# Three-halves power law for early silicide precipitation

## Setting and result

A silicon crystal holds dissolved iron at a uniform concentration $C_0$. From $t=0$ it is kept at a constant temperature, at which the concentration in equilibrium with the disilicide FeSi₂ is $C_{\rm eq}<C_0$. The excess iron diffuses to silicide spheres and is bound there. All concentrations count metal atoms per volume.

- $C_p$: metal density in the silicide, with $C_p>C_0$.
- $D$: diffusivity of the dissolved metal.
- $n$, $r(t)$: number density and radius of the spheres.
- $c(\rho,t)$: local dissolved concentration at distance $\rho$ from the centre of a sphere.
- $C(t)$: dissolved metal per volume of the whole crystal, spheres included.

Abbreviations:

$$\Delta=C_0-C_{\rm eq},\qquad \varepsilon=\frac{\Delta}{C_p},\qquad S=\frac{\Delta}{C_p-C_{\rm eq}},\qquad \phi=\frac{4\pi}{3}nr^3,\qquad X=\frac{C_0-C}{\Delta}.$$

Here $\phi$ is the volume fraction of silicide and $X$ is the fraction of the excess metal that has precipitated.

**Common premises.**

1. All spheres start at $t=0$ from zero radius and grow alike. None forms later, dissolves or merges, so $n$ is fixed.
2. The metal obeys Fick's law with constant $D$ in a host at rest.
3. The interface is in local equilibrium: $c(r,t)=C_{\rm eq}$, independent of radius and stress.
4. The crystal has no other sink and no source of metal.
5. The solution is dilute: $C_0\ll C_p$. Then $\varepsilon\ll1$, and $S=\varepsilon/(1-C_{\rm eq}/C_p)$ reduces to $\varepsilon$.

**Interface balance.** Growth by $dr$ converts a shell of volume $4\pi r^2dr$ from metal content $C_{\rm eq}$ to $C_p$. Diffusion supplies the difference:

$$(C_p-C_{\rm eq})\frac{dr}{dt}=D\left.\frac{\partial c}{\partial\rho}\right|_{\rho=r}.\tag{1}$$

**Result.** For $X\ll1$, to leading order in $C_0/C_p$,

$$r^2=\frac{2D(C_0-C_{\rm eq})\,t}{C_p},\tag{2}$$

$$C_0-C=\frac{4\pi}{3}\,nC_p\left[\frac{2D(C_0-C_{\rm eq})\,t}{C_p}\right]^{3/2}.\tag{3}$$

Write $X_0(t)$ for the right side of (3) divided by $\Delta$. The law then reads $X=X_0$.

## Route A: steady capture from a shared reservoir

Method: replace the diffusion problem by a rate equation, integrate it over the whole precipitation, then expand at early time.

### A1. Field around one sphere

Take the field to be stationary at the present radius. Represent the other spheres by a uniform matrix concentration $C_m(t)$, reached far from the sphere considered. The radial Laplace equation

$$\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0$$

has the solutions $1$ and $1/\rho$. With $c(r)=C_{\rm eq}$ and $c\to C_m$,

$$c=C_m-(C_m-C_{\rm eq})\frac{r}{\rho}.$$

The gradient at the interface is $(C_m-C_{\rm eq})/r$, so one sphere captures $4\pi Dr\,(C_m-C_{\rm eq})$ atoms per unit time. Equation (1) becomes

$$(C_p-C_{\rm eq})\,r\frac{dr}{dt}=D\,(C_m-C_{\rm eq}).\tag{4}$$

### A2. Closure by conservation

Identify $C_m$ with the mean over the matrix, so that $C=(1-\phi)C_m$. By premise 4, every atom is either dissolved or in a sphere:

$$C_0=C+\phi\,C_p.\tag{5}$$

Eliminate $C$:

$$C_m-C_{\rm eq}=\frac{\Delta-\phi\,(C_p-C_{\rm eq})}{1-\phi}.$$

Growth stops at $\phi=S$, so $\phi\le S\ll1$ throughout. By premise 5, drop $\phi$ against $1$ and $C_{\rm eq}$ against $C_p$. Then (4) is a closed equation for the radius:

$$r\frac{dr}{dt}=\frac{D}{C_p}\left(\Delta-\frac{4\pi}{3}nC_p\,r^3\right).\tag{6}$$

### A3. Scaling

The bracket vanishes at the final radius $r_\infty$. Define this radius and a time $\tau$ by

$$r_\infty=\left(\frac{3\varepsilon}{4\pi n}\right)^{1/3},\qquad \tau=\frac{1}{4\pi nDr_\infty}.$$

Put $u=r/r_\infty$. By (5), $X=u^3$. Since $\varepsilon=\tfrac{4\pi}{3}nr_\infty^3$,

$$\frac{D\varepsilon}{r_\infty^2}=\frac{1}{3\tau},\qquad\text{hence}\qquad X_0=\frac{(2D\varepsilon t)^{3/2}}{r_\infty^3}=\left(\frac{2t}{3\tau}\right)^{3/2}.\tag{7}$$

Equation (6) takes the form

$$3\tau\,u\frac{du}{dt}=1-u^3,\qquad u(0)=0.$$

### A4. Integration

Separate the variables and use the partial fractions

$$\frac{3v}{1-v^3}=\frac{1}{1-v}+\frac{v-1}{1+v+v^2}.$$

Integration from $0$ to $u$ gives

$$\frac{t}{\tau}=\frac12\ln\frac{1+u+u^2}{(1-u)^2}-\sqrt3\,\arctan\frac{2u+1}{\sqrt3}+\frac{\pi\sqrt3}{6}.\tag{8}$$

The right side rises monotonically from $0$ to $\infty$ on $0\le u<1$, so it fixes one $X=u^3$ for each $t$. Near $u=1$ it is $-\ln(1-u)$ plus a constant. Thus $\tau$ is the time constant of the final exponential approach to equilibrium.

### A5. Early time

Expand the integrand as a geometric series and integrate term by term:

$$\frac{t}{\tau}=3\sum_{k=0}^{\infty}\frac{u^{3k+2}}{3k+2}=\frac32u^2\left(1+\frac25X+\frac14X^2+\dots\right).$$

Multiply by $2/3$, raise to the power $3/2$ and use (7):

$$X_0=X\left(1+\frac25X+\frac14X^2+\dots\right)^{3/2}=X\left(1+\frac35X+\dots\right).$$

Every term of the series is positive, so $X<X_0$ for $t>0$. Inversion gives

$$X=X_0\left[1-\frac35X_0+O(X_0^2)\right].\tag{9}$$

For $X_0\ll1$ the leading term is $X=X_0$, which is (3). The same limit gives $u^2=2t/3\tau$, or $r^2=2D\varepsilon t$, which is (2).

## Route B: similarity solution of the moving-boundary problem

Method: solve the time-dependent diffusion equation around one sphere, count the atoms missing from its field, then take the dilute limit. Neither the stationary field nor the balance (5) is used.

### B1. Scale invariance

Place one sphere in an infinite host. For $\rho>r(t)$,

$$\frac{\partial c}{\partial t}=\frac{D}{\rho^2}\frac{\partial}{\partial\rho}\left(\rho^2\frac{\partial c}{\partial\rho}\right),$$

with $c=C_0$ at $t=0$ and at infinity, $c=C_{\rm eq}$ at the interface, the balance (1), and $r(0)=0$.

These conditions contain no fixed length. They are unchanged under $\rho\to b\rho$, $r\to br$, $t\to b^2t$ for any $b>0$. Seek the solution that shares this invariance:

$$L=2\sqrt{Dt},\qquad s=\frac{\rho}{L},\qquad r=\lambda L,\qquad c=C_0-\Delta\,\frac{f(s)}{f(\lambda)}.\tag{10}$$

The constant $\lambda$ is still unknown. The interface value $c=C_{\rm eq}$ is built in. The initial and far-field conditions both become $f(\infty)=0$.

### B2. Profile

Use $\partial s/\partial t=-s/2t$ and $\partial s/\partial\rho=1/L$. The diffusion equation becomes

$$f''+\left(\frac2s+2s\right)f'=0,\qquad\text{or}\qquad \left(s^2e^{s^2}f'\right)'=0.$$

The normalisation of $f$ cancels in (10), so choose $f'=-e^{-s^2}/s^2$. Integration by parts gives

$$f(s)=\int_s^\infty\frac{e^{-v^2}}{v^2}\,dv=\frac{e^{-s^2}}{s}-\sqrt\pi\,\operatorname{erfc}s,\tag{11}$$

where $\operatorname{erfc}s=(2/\sqrt\pi)\int_s^\infty e^{-v^2}dv$.

### B3. Growth constant

The interface velocity and the interface gradient are

$$\frac{dr}{dt}=\frac{2D\lambda}{L},\qquad \left.\frac{\partial c}{\partial\rho}\right|_r=\frac{\Delta\,e^{-\lambda^2}}{L\,\lambda^2f(\lambda)}.$$

Insert them in (1). The length $L$ cancels, and time with it:

$$S=2\lambda^3e^{\lambda^2}f(\lambda)=2\lambda^2\left[1-\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erfc}\lambda\right].\tag{12}$$

The substitution $v^2=\lambda^2+w$ in (11) turns this into

$$S=\int_0^\infty e^{-w}\left(1+\frac{w}{\lambda^2}\right)^{-3/2}dw.$$

The integral rises monotonically from $0$ to $1$ as $\lambda$ goes from $0$ to $\infty$. Since $C_{\rm eq}<C_0<C_p$ means $0<S<1$, equation (12) has one positive root.

### B4. Counting the missing atoms

Dissolved metal is missing from two regions: the volume now occupied by the sphere, and the depleted cloud around it. The total is

$$N=\frac{4\pi}{3}r^3C_0+N_{\rm cl},\qquad N_{\rm cl}=4\pi\int_r^\infty(C_0-c)\,\rho^2d\rho=\frac{4\pi L^3\Delta}{f(\lambda)}\int_\lambda^\infty s^2f\,ds.$$

Integrate by parts with $s^3f'=-s\,e^{-s^2}$:

$$\int_\lambda^\infty s^2f\,ds=\frac{e^{-\lambda^2}}{6}-\frac{\lambda^3f(\lambda)}{3}.$$

With (12) and $r=\lambda L$,

$$N_{\rm cl}=\frac{4\pi}{3}r^3\Delta\left(\frac1S-1\right)=\frac{4\pi}{3}r^3\,(C_p-C_0).\tag{13}$$

Hence $N=\tfrac{4\pi}{3}r^3C_p$. The atoms missing from solution equal the content of the sphere, so conservation comes out of the solution.

### B5. Many spheres and the dilute limit

Let each sphere grow as if alone, and add the deficits: $C_0-C=nN$. This gives

$$C_0-C=\frac{4\pi}{3}\,nC_p\,(4\lambda^2Dt)^{3/2}.\tag{14}$$

For independent spheres the exponent $3/2$ therefore holds at any $S<1$. Dilution is needed for the prefactor of (3).

For small $\lambda$, equation (12) reads $S=2\lambda^2[1-\sqrt\pi\,\lambda+O(\lambda^2)]$. One iteration from $\lambda=\sqrt{S/2}$ gives

$$\lambda^2=\frac S2\left[1+\sqrt{\frac{\pi S}{2}}+O(S)\right].$$

Insert this in (14) and use $S=\varepsilon\,[1+O(C_0/C_p)]$:

$$X=X_0\left[1+\frac32\sqrt{\frac{\pi S}{2}}+O\!\left(\frac{C_0}{C_p}\right)\right].\tag{15}$$

At leading order $4\lambda^2=2\varepsilon$. Then $r^2=4\lambda^2Dt$ is (2), and (14) is (3).

## Model numbers: iron disilicide at 700 °C

Take an iron content $C_0$ = 10¹⁴ cm⁻³. The following round values are assumed for this temperature, and the results are those of the model:

- $D$ = 3 × 10⁻⁷ cm²/s;
- $C_{\rm eq}$ = 10¹¹ cm⁻³;
- $C_p$ = 2.5 × 10²² cm⁻³;
- $n$ = 10⁸ cm⁻³.

They give $\varepsilon$ = 4.00 × 10⁻⁹, $r_\infty$ = 21.2 nm and $\tau$ = 1250 s.

| $t$ (s) | $r$ from (2) (nm) | $C_0-C$ from (3) (cm⁻³) | $X_0$ | $X$ from (8) |
|---|---|---|---|---|
| 60 | 3.79 | 5.71 × 10¹¹ | 0.00572 | 0.00570 |
| 120 | 5.36 | 1.62 × 10¹² | 0.0162 | 0.0160 |
| 300 | 8.48 | 6.39 × 10¹² | 0.0639 | 0.0616 |
| 600 | 12.0 | 1.81 × 10¹³ | 0.181 | 0.163 |
| 1200 | 17.0 | 5.11 × 10¹³ | 0.512 | 0.386 |

The power law exceeds the loss given by (8) by 5 % at $t$ = 356 s, when $X$ = 0.0786. The relative correction in (15) is 1.2 × 10⁻⁴. In every row it is smaller than the correction $\tfrac35X_0$ of (9).

The power law $X_0$ and the fraction $X$ from (8) follow one straight line of slope $3/2$ at early times and then separate, as the logarithmic plot against $t$ shows for the model values, with $\tau$ = 1250 s. As the reservoir empties, $X$ bends over towards $1$, whereas the power law keeps rising and would exceed the whole excess of iron beyond $t=3\tau/2$.

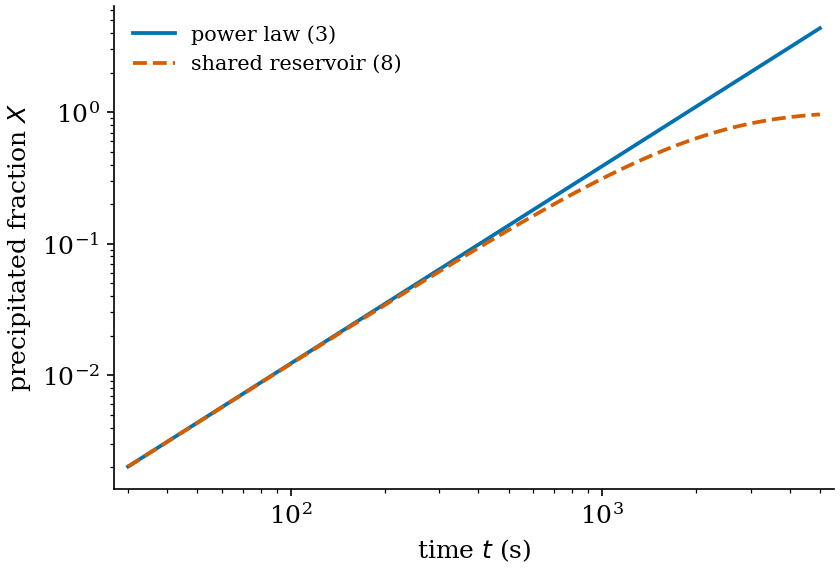

## What each route assumes

Both routes rest on premises 1–5 and on the balance (1). They take the dilute limit and the early-time limit in opposite order.

### Route A

- **Stationary field.** The diffusion time across one radius, $r^2/D$, must be short against the growth time $t$. From $X<X_0$ follows $r^2/Dt<2\varepsilon$, so premise 5 secures this.
- **One uniform reservoir.** Each sphere must be small against the spacing $a$, defined by $\tfrac{4\pi}{3}na^3=1$. The ratio is $r/a=\phi^{1/3}\le\varepsilon^{1/3}$, at most 0.0016 in the model.
- **Early time, in the last step.** Equation (8) covers $0\le X<1$. The condition $X_0\ll1$ enters when the series is cut off.

### Route B

- **No fixed length.** The form (10) needs zero initial radius and an interface concentration independent of radius.
- **Independent spheres.** For centres placed uniformly and independently, the clouds of the other spheres lower the concentration at a given sphere by $nN_{\rm cl}$ on average. By (13) this is $X\Delta\,(1-C_0/C_p)$. It is small against the driving difference $\Delta$ when $X\ll1$.
- **Dilution, in the last step.** Equation (14) needs $S<1$. The condition $C_0\ll C_p$ enters when (12) is expanded.

Independence does not require separate clouds. The mean number of spheres within one diffusion length is

$$\frac{4\pi}{3}nL^3=X_0\sqrt{\frac{8}{\varepsilon}}.$$

In the model this is 720 at $t$ = 120 s, while $X_0$ is 0.0162. The clouds overlap many times over, yet their summed depth is a small fraction of $\Delta$.

### Comparison

| | Route A | Route B |
|---|---|---|
| Time derivative in the diffusion equation | dropped | kept |
| Concentration far from a sphere | falls with time | fixed at $C_0$ |
| Conservation of metal | imposed by (5) | obtained from (13) |
| Origin of the exponent | capture rate proportional to $r$ | invariance under scaling |
| Leading relative correction to (3) | $-\tfrac35X_0$, from the emptying reservoir | $+\tfrac32\sqrt{\pi S/2}$, from the time-dependent field |

Each route supplies the correction for the effect that the other omits. Both reduce to (3) when $C_0\ll C_p$ and $t\ll\tau$.